Shifting boundaries in channel waveguides: problems with solutions

Conventions. A waveguide is uniform along z, and its cross-section consists of isotropic, lossless, non-magnetic materials with real, positive absolute permittivities ε. Fields are the real parts of e(x,y) exp(iβz − iωt) and h(x,y) exp(iβz − iωt), in SI units. The mode is guided, has real β, and carries the time-averaged power P = ½ Re ∫ (e × h*)·ẑ dA > 0. The frequency ω is held fixed throughout. Along the boundary between materials 1 and 2, u is the normal displacement, counted positive when material 1 expands into material 2. The label ∥ denotes both field components tangential to the boundary surface, including the z component; ⊥ denotes the component along the normal.

PROBLEM 1. An identity for two waveguides

Two waveguides with permittivities ε(x,y) and ε′(x,y) have guided modes (e, h, β) and (e′, h′, β′) at the same ω. Relate β′ − β to ε′ − ε without assuming that the difference is small.

Solution. Let E, H and E′, H′ be the fields with their z factors included and the common time factor removed. Maxwell's equations read

∇ × E = iωμ₀H,  ∇ × H = −iωεE,

with the same form for the primed fields. Conjugating the unprimed pair gives ∇ × E* = −iωμ₀H* and ∇ × H* = iωεE*. Therefore

∇·(E* × H′) = H′·(∇ × E*) − E*·(∇ × H′) = −iωμ₀ H*·H′ + iωε′ E*·E′,
∇·(E′ × H*) = H*·(∇ × E′) − E′·(∇ × H*) = iωμ₀ H*·H′ − iωε E*·E′.

The magnetic terms cancel in the sum:

∇·(E* × H′ + E′ × H*) = iω(ε′ − ε) E*·E′.

Integrate over the cross-section. The transverse part of the divergence gives no contribution: the guided fields decay at large distance, and at each material boundary the normal component of the cross products contains tangential fields, which are continuous. The z derivative gives the factor i(β′ − β). Hence

(β′ − β) ∫ (e* × h′ + e′ × h*)·ẑ dA = ω ∫ (ε′ − ε) e*·e′ dA.  (A)

PROBLEM 2. The field product in the shifted strip

The boundary between materials 1 and 2 is smooth and is displaced by u = ηg(l), where l is the arc length, g is a fixed smooth function and η tends to zero. The mode is non-degenerate, and the perturbed mode is normalised so that it tends to the original one. Its continuous components E∥ and D⊥ in the strip then tend to their original boundary values. Find (ε′ − ε) e*·e′ in the strip to leading order.

Solution. Take u > 0 first. The strip held material 2 before the shift and holds material 1 after it, so ε′ − ε = ε₁ − ε₂. The tangential fields before and after have the same limit, and their product tends to |E∥|².

The normal electric field jumps at the boundary, but D⊥ does not. The original field in the strip is thus e⊥ = D⊥/ε₂, while the perturbed field is e′⊥ = D⊥/ε₁. Their product is

e⊥* e′⊥ = |D⊥|²/(ε₁ε₂).

Multiplication by ε₁ − ε₂ gives

(ε₁ − ε₂)|D⊥|²/(ε₁ε₂) = −(1/ε₁ − 1/ε₂)|D⊥|².

The strip integrand is therefore

Q = (ε₁ − ε₂)|E∥|² − (1/ε₁ − 1/ε₂)|D⊥|².  (B)

For u < 0 the two materials exchange roles. The product of normal fields is unchanged, and ε′ − ε changes sign, so the integrand is −Q.

PROBLEM 3. The shifting-boundary formula

Combine (A) and (B) into the first-order change δβ, and find its sign when the material of higher permittivity expands.

Solution. To first order the strip element has the area |u| dl. For u > 0 it contributes Q u dl to the integral on the right of (A). For u < 0 it contributes (−Q)|u| dl, which is again Q u dl.

On the left of (A), the perturbed fields may be replaced by the original ones at this order, because β′ − β is already of first order. The integral becomes

∫ (e* × h + e × h*)·ẑ dA = 2 Re ∫ (e × h*)·ẑ dA = 4P.

The result is

δβ = [ω/(4P)] ∮ dl u [ (ε₁ − ε₂)|E∥|² − (1/ε₁ − 1/ε₂)|D⊥|² ].  (C)

The integral runs along the boundary in the cross-section, and all fields belong to the original mode. If ε₁ > ε₂, both terms in the bracket are non-negative, so δβ ≥ 0 for a displacement with u ≥ 0 everywhere.

PROBLEM 4. A film with its electric field in the plane

A planar film of permittivity ε₁ = n₁²ε₀ occupies |x| < t/2 between two half-spaces of permittivity ε₂ = n₂²ε₀, with n₁ > n₂. The fields do not depend on y. The upper surface moves outward by δt while the lower one stays fixed. Apply (C) to the even TE mode, whose electric field points along y.

Solution. Because nothing depends on y, the derivation of (C) holds for a strip of unit width, with P the power per unit width. With k₀ = ω/c, define

κ² = k₀²n₁² − β²,  γ² = β² − k₀²n₂²,  so that κ² + γ² = k₀²(n₁² − n₂²).

The field is E_y = A cos κx in the film and A cos(κt/2) exp[−γ(|x| − t/2)] outside, with real A. Continuity of its derivative requires

κ tan(κt/2) = γ,  hence cos²(κt/2) = κ²/(κ² + γ²).

From H_x = −βE_y/(ωμ₀), the power per unit width is

P = [β/(2ωμ₀)] ∫ E_y² dx
= [βA²/(2ωμ₀)] [t/2 + sin(κt)/(2κ) + cos²(κt/2)/γ]
= βA²(t + 2/γ)/(4ωμ₀).

At the moving surface D⊥ = 0 and |E∥|² = A² cos²(κt/2). Formula (C) gives

δβ/δt = ω²μ₀(ε₁ − ε₂) cos²(κt/2)/[β(t + 2/γ)].

Since ω²μ₀(ε₁ − ε₂) = κ² + γ², this becomes

δβ/δt = κ²/[β(t + 2/γ)].  (D)

PROBLEM 5. The same film with a normal electric field

Repeat the calculation for the even TM mode, whose magnetic field points along y.

Solution. Let H_y = B cos κx in the film and B cos(κt/2) exp[−γ(|x| − t/2)] outside, with real B. Maxwell's equations give

D_x = βH_y/ω,  E_z = (i/(ωε)) ∂H_y/∂x.

Set ρ = ε₁/ε₂. Continuity of E_z requires

κ tan(κt/2) = ργ,  hence cos²(κt/2) = κ²/(κ² + ρ²γ²).

The power per unit width is P = [β/(2ω)] ∫ H_y²/ε dx. Inserting the fields and the mode condition gives

P = βB²T/(4ωε₁),  T = t + 2ρ(κ² + γ²)/[γ(κ² + ρ²γ²)].

At the upper surface, evaluated from the outside,

|D⊥|² = β²B² cos²(κt/2)/ω²,
|E∥|² = γ²B² cos²(κt/2)/(ω²ε₂²).

Formula (C) now reads

δβ/δt = (ρ − 1)(β² + ργ²) cos²(κt/2)/(βT).

The definitions of κ and γ imply κ² + γ² = (ρ − 1)(β² − γ²). Adding (ρ² − 1)γ² to both sides yields κ² + ρ²γ² = (ρ − 1)(β² + ργ²). The factor cos²(κt/2) then reduces the result to

δβ/δt = κ²/(βT).  (E)

PROBLEM 6. A check that uses no perturbation theory

Derive (D) and (E) by differentiating the mode conditions.

Solution. Both conditions have the form κt/2 = arctan(σγ/κ) on the lowest branch, with σ = 1 for TE and σ = ρ for TM. At fixed ω, κ dκ = −β dβ and γ dγ = β dβ. Differentiation of the two sides gives

½(κ dt − tβ dβ/κ) = σ(κ dγ − γ dκ)/(κ² + σ²γ²)
= σβ(κ² + γ²) dβ/[κγ(κ² + σ²γ²)].

Multiply by 2κ and solve for the slope:

dβ/dt = κ²/{β[t + 2σ(κ² + γ²)/(γ(κ² + σ²γ²))]}.

For σ = 1 the bracket is t + 2/γ, which reproduces (D). For σ = ρ it is T, which reproduces (E). The lower surface may stay fixed in (D) and (E) because a translation of the whole film leaves β unchanged.

PROBLEM 7. Thickness sensitivity of a model nitride film

A model of a silicon nitride film has the assumed refractive index n₁ = 2.0 and lies between claddings of assumed index n₂ = 1.45. Its thickness is t = 400 nm and the vacuum wavelength is 1310 nm. Find the guided modes and their sensitivity to thickness.

Solution. Put X = κt/2 and V = (k₀t/2)√(n₁² − n₂²). The even modes obey

X tan X = σ√(V² − X²),

with σ as in Problem 6. Here V = 1.321, which is below π/2. On 0 < X < V the left side rises from zero and the right side falls to zero, so there is one even mode for each polarisation. An odd mode would need −X cot X = σ√(V² − X²), hence X > π/2, which exceeds V. Each polarisation therefore has one guided mode.

The roots and the slopes from (D) and (E) are:

TE: X = 0.8611, effective index β/k₀ = 1.787, δβ/δt = 2.71 rad/mm per nm.

TM: X = 1.012, effective index β/k₀ = 1.699, δβ/δt = 3.78 rad/mm per nm.

In this model the TM mode is the more sensitive one. These values belong to the model with its assumed indices.

PROBLEM 8. A thickness drift and its phase error

The film of Problem 7 comes out 2 nm too thick, by a uniform displacement of its upper surface. Light travels a length L = 0.1 mm in it. Find the phase error, compare it with a new solution of the mode condition, and find the drift that uses up a phase budget of 0.1 rad. Show also what happens if the original electric field is used for both factors in the strip.

Solution. The phase error is δφ = L δβ, with δβ equal to the slope times the drift.

TE: δφ = 0.541 rad from (D), and 0.539 rad from the mode condition solved at the new thickness.

TM: δφ = 0.757 rad from (E), and 0.755 rad from the mode condition solved at the new thickness.

For both polarisations the two values agree to within one percent.

The permitted drift is the phase budget divided by L and by the slope. It is 0.370 nm for TE and 0.264 nm for TM, so the TM mode sets the tighter thickness tolerance.

If the original outside field D⊥/ε₂ is used for both factors, the normal term in (C) contains 1/ε₂² in place of 1/(ε₁ε₂). That term is then too large by the factor ε₁/ε₂ = 1.90. The TE result is unchanged because D⊥ = 0. The TM phase error becomes 1.21 rad, which is 1.59 times the value from (C). The new solution of the mode condition confirms (C), with its product of the normal fields from before and after the shift.

Formula (C) and the version with the original outside field used twice are compared here with the new solution of the TM mode condition, as the drift grows from zero. The length L = 0.1 mm, the original thickness t = 400 nm, the wavelength and both indices are held fixed. The line from (C) is tangent to the new solution at zero drift and rises slightly above it at larger drifts, whereas the other line is too steep from the start.

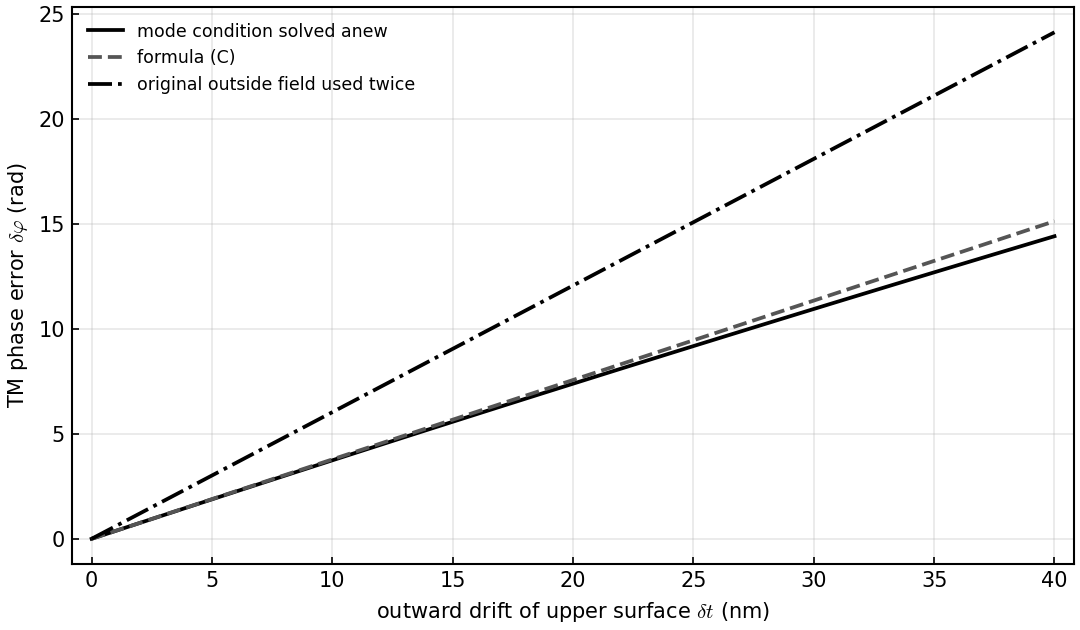

